# Wall-effect upshift of an internal stretch on adsorption

I want the change in the stretch frequency of a diatomic when atom 1 is tied to a rigid surface by a spring that is weak compared with the internal bond. The target is

$$\frac{\delta\omega}{\omega_0}=\frac{k_s}{2k}\left(\frac{m_2}{m_1+m_2}\right)^2\quad\text{to first order in } k_s/k .$$

## Premises and conventions

1. The molecule stands upright, and both atoms move along the surface normal. Atom 1 (mass $m_1$) is next to the surface and atom 2 (mass $m_2$) points away from it.
2. The surface is rigid: its atoms do not move.
3. Both bonds are harmonic. The internal bond has force constant $k>0$ and the bond from atom 1 to the surface has $k_s>0$. No spring joins atom 2 to the surface.
4. The internal force constant $k$ is the same in the free and in the adsorbed molecule. The shift computed here is therefore purely mechanical.
5. Neighbouring molecules do not interact.

I measure the displacements $x_1,x_2$ from the adsorbed equilibrium, positive away from the surface. The potential energy is

$$V=\tfrac12 k_s x_1^2+\tfrac12 k\,(x_2-x_1)^2 .$$

I write $M=m_1+m_2$, $\mu=m_1m_2/M$, and

$$a=\frac{m_2}{M},\qquad b=\frac{m_1}{M}=1-a,\qquad \varepsilon=\frac{k_s}{k}.$$

The symbol $\omega$ denotes an angular frequency. The free molecule has $\omega_0^2=k/\mu$, and $\delta\omega=\omega-\omega_0$.

## Step 1: separate the stretch from the motion of the whole molecule

I take the centre of mass $X=(m_1x_1+m_2x_2)/M$ and the bond extension $r=x_2-x_1$. Solving for the atomic displacements gives

$$x_1=X-a\,r,\qquad x_2=X+b\,r .$$

In the kinetic energy the cross term in $\dot X\dot r$ has the coefficient $-m_1a+m_2b=0$, and the coefficient of $\dot r^2/2$ is $m_1a^2+m_2b^2=\mu$. Hence

$$T=\tfrac12 M\dot X^2+\tfrac12\mu\dot r^2,\qquad V=\tfrac12 k_s(X-a r)^2+\tfrac12 k r^2 .$$

With $X$ held at zero, the force constant for $r$ is $k+a^2k_s$. The added part comes from atom 1, which moves by $-ar$ during the stretch and so loads the surface spring. The product $-a k_sXr$ in $V$ still couples the two coordinates, so I have to show that it does not change the first-order result.

## Step 2: eliminate the centre of mass

Lagrange's equations are

$$M\ddot X=-k_s(X-ar),\qquad \mu\ddot r=-kr+a k_s(X-ar).$$

For a normal mode, both coordinates vary as $\cos\omega t$, and

$$(k_s-M\omega^2)X=a k_s r,\qquad \mu\omega^2 r=(k+a^2k_s)\,r-a k_sX .$$

A mode with $r=0$ would need $X=0$ by the second equation, which is no motion at all. So $r\neq0$, and the first equation then requires $k_s-M\omega^2\neq0$. I solve it for $X$, insert the result and divide by $r$:

$$\mu\omega^2=k+a^2k_s+\frac{a^2k_s^2}{M\omega^2-k_s}.$$

Now I set $\lambda=\omega^2/\omega_0^2=\mu\omega^2/k$. Since $\mu/M=ab$, I have $M\omega^2/k=\lambda/(ab)$. Division by $k$ gives

$$\lambda=1+a^2\varepsilon+\frac{a^3b\,\varepsilon^2}{\lambda-ab\,\varepsilon}. \tag{1}$$

The coupling to the centre of mass sits in the last term, which carries $\varepsilon^2$.

## Step 3: pick the stretch root and bound the remainder

Multiplying (1) by $\lambda-ab\varepsilon$ and using $ab+a^2=a$, I get

$$f(\lambda)=\lambda^2-(1+a\varepsilon)\lambda+ab\,\varepsilon=0, \tag{2}$$

with the roots

$$\lambda_\pm=\tfrac12\left[1+a\varepsilon\pm\sqrt{(1+a\varepsilon)^2-4ab\,\varepsilon}\right].$$

At $\varepsilon=0$ they are $\lambda_+=1$, the free stretch, and $\lambda_-=0$, free translation. The adsorbed stretch is therefore $\lambda_+$. The other root starts as $\lambda_-=ab\,\varepsilon+O(\varepsilon^2)$, which means $\omega_-^2=k_s/M$ to first order: the whole molecule vibrates against the surface.

The sign of the shift follows from

$$f(1)=-a\varepsilon+ab\,\varepsilon=-a^2\varepsilon<0 .$$

The parabola $f$ opens upwards, so 1 lies between its roots and $\lambda_+>1$. Within the premises, the stretch moves up for every $k_s>0$.

For the size of the remainder I take $ab\,\varepsilon<1$. Because $\lambda_+>1$, the denominator in (1) is larger than $1-ab\,\varepsilon$, and

$$0<\lambda_+-1-a^2\varepsilon<\frac{a^3b\,\varepsilon^2}{1-ab\,\varepsilon}. \tag{3}$$

This proves that $\lambda_+=1+a^2\varepsilon+O(\varepsilon^2)$.

## Step 4: from the squared frequency to the frequency

With $\omega/\omega_0=\sqrt{\lambda_+}$ and $\sqrt{1+y}=1+y/2+O(y^2)$, where $y=\lambda_+-1$, I obtain

$$\boxed{\frac{\delta\omega}{\omega_0}=\frac{a^2\varepsilon}{2}+O(\varepsilon^2)=\frac{k_s}{2k}\left(\frac{m_2}{m_1+m_2}\right)^2+O\!\left(\frac{k_s^2}{k^2}\right)}$$

The factor $1/2$ comes from the square root. The squared mass ratio comes from the energy $\tfrac12k_s(ar)^2$ that the surface spring stores.

I also want the next term, to judge the numerical case. In (1) the denominator tends to 1 as $\varepsilon\to0$, so $\lambda_+=1+a^2\varepsilon+a^3b\,\varepsilon^2+O(\varepsilon^3)$. Taking the square root to second order gives

$$\frac{\delta\omega}{\omega_0}=\frac{a^2\varepsilon}{2}+\left(\frac{a^3b}{2}-\frac{a^4}{8}\right)\varepsilon^2+O(\varepsilon^3)
=\frac{a^2\varepsilon}{2}+\frac{a^3(4b-a)}{8}\,\varepsilon^2+O(\varepsilon^3).$$

## Step 5: limits and orientation

- For $m_1/m_2\to\infty$, $a\to0$ and the relative shift vanishes. Atom 1 stands still in the free stretch, so the surface spring is not loaded.
- For $m_1/m_2\to0$, $a\to1$ and $b\to0$. Equation (2) gives $\lambda_+=1+\varepsilon$, so $\omega^2=(k+k_s)/m_1$. This is atom 1 vibrating between two fixed ends, and its first-order relative shift is $\varepsilon/2$, as the boxed formula requires.
- If the molecule is turned over with $k$ and $k_s$ unchanged, $m_1$ and $m_2$ change places. The first-order shift for binding through atom 1, divided by that for binding through atom 2, is $(m_2/m_1)^2$. Binding through the lighter atom gives the larger first-order shift.

## Numerical illustration: $^{13}\mathrm{C}^{18}\mathrm{O}$ on Pt(111)

I model the molecule as bound through carbon, so $m_1=$ 13.003 amu and $m_2=$ 17.999 amu. The force constants are assumed: $k=$ 1900 N/m for the internal bond and $k_s=$ 350 N/m for the bond to the rigid platinum surface. The frequencies below therefore belong to this model. I quote them as wavenumbers, $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light.

The ratios are $\varepsilon=$ 0.184 and $a=$ 0.581. The free stretch of the model lies at 2066.8 $\mathrm{cm^{-1}}$.

| Relative to the free stretch | $\delta\omega/\omega_0$ (%) | $\delta\tilde\nu$ ($\mathrm{cm^{-1}}$) |
|---|---:|---:|
| First order | 3.10 | 64.2 |
| Through second order | 3.20 | 66.0 |
| Root $\lambda_+$ of (2) | 3.19 | 65.9 |

The first-order formula falls below the full root by 2.7 % of the shift. In this model the wall effect raises the $^{13}\mathrm{C}^{18}\mathrm{O}$ stretch by 64.2 $\mathrm{cm^{-1}}$ to first order in $k_s/k$.

The first-order line stays close to the full root at the model's $\varepsilon$ and falls further below it as the surface spring stiffens, while the second-order curve ends up above the root. The curves show $\delta\omega/\omega_0$ against $\varepsilon$ with the masses held at $m_1=$ 13.003 amu and $m_2=$ 17.999 amu, and the vertical line marks $\varepsilon=$ 0.184.

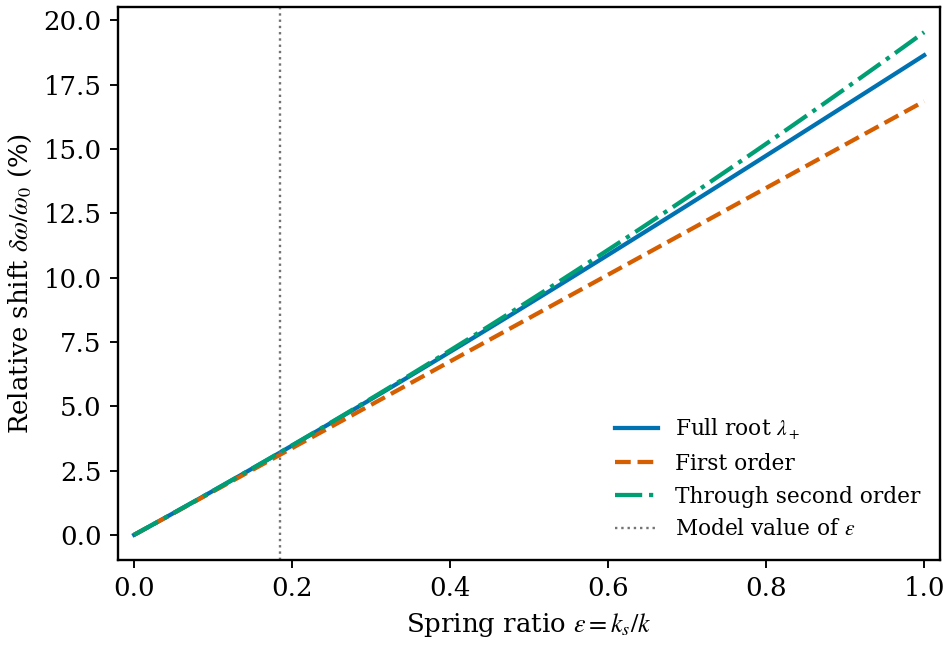

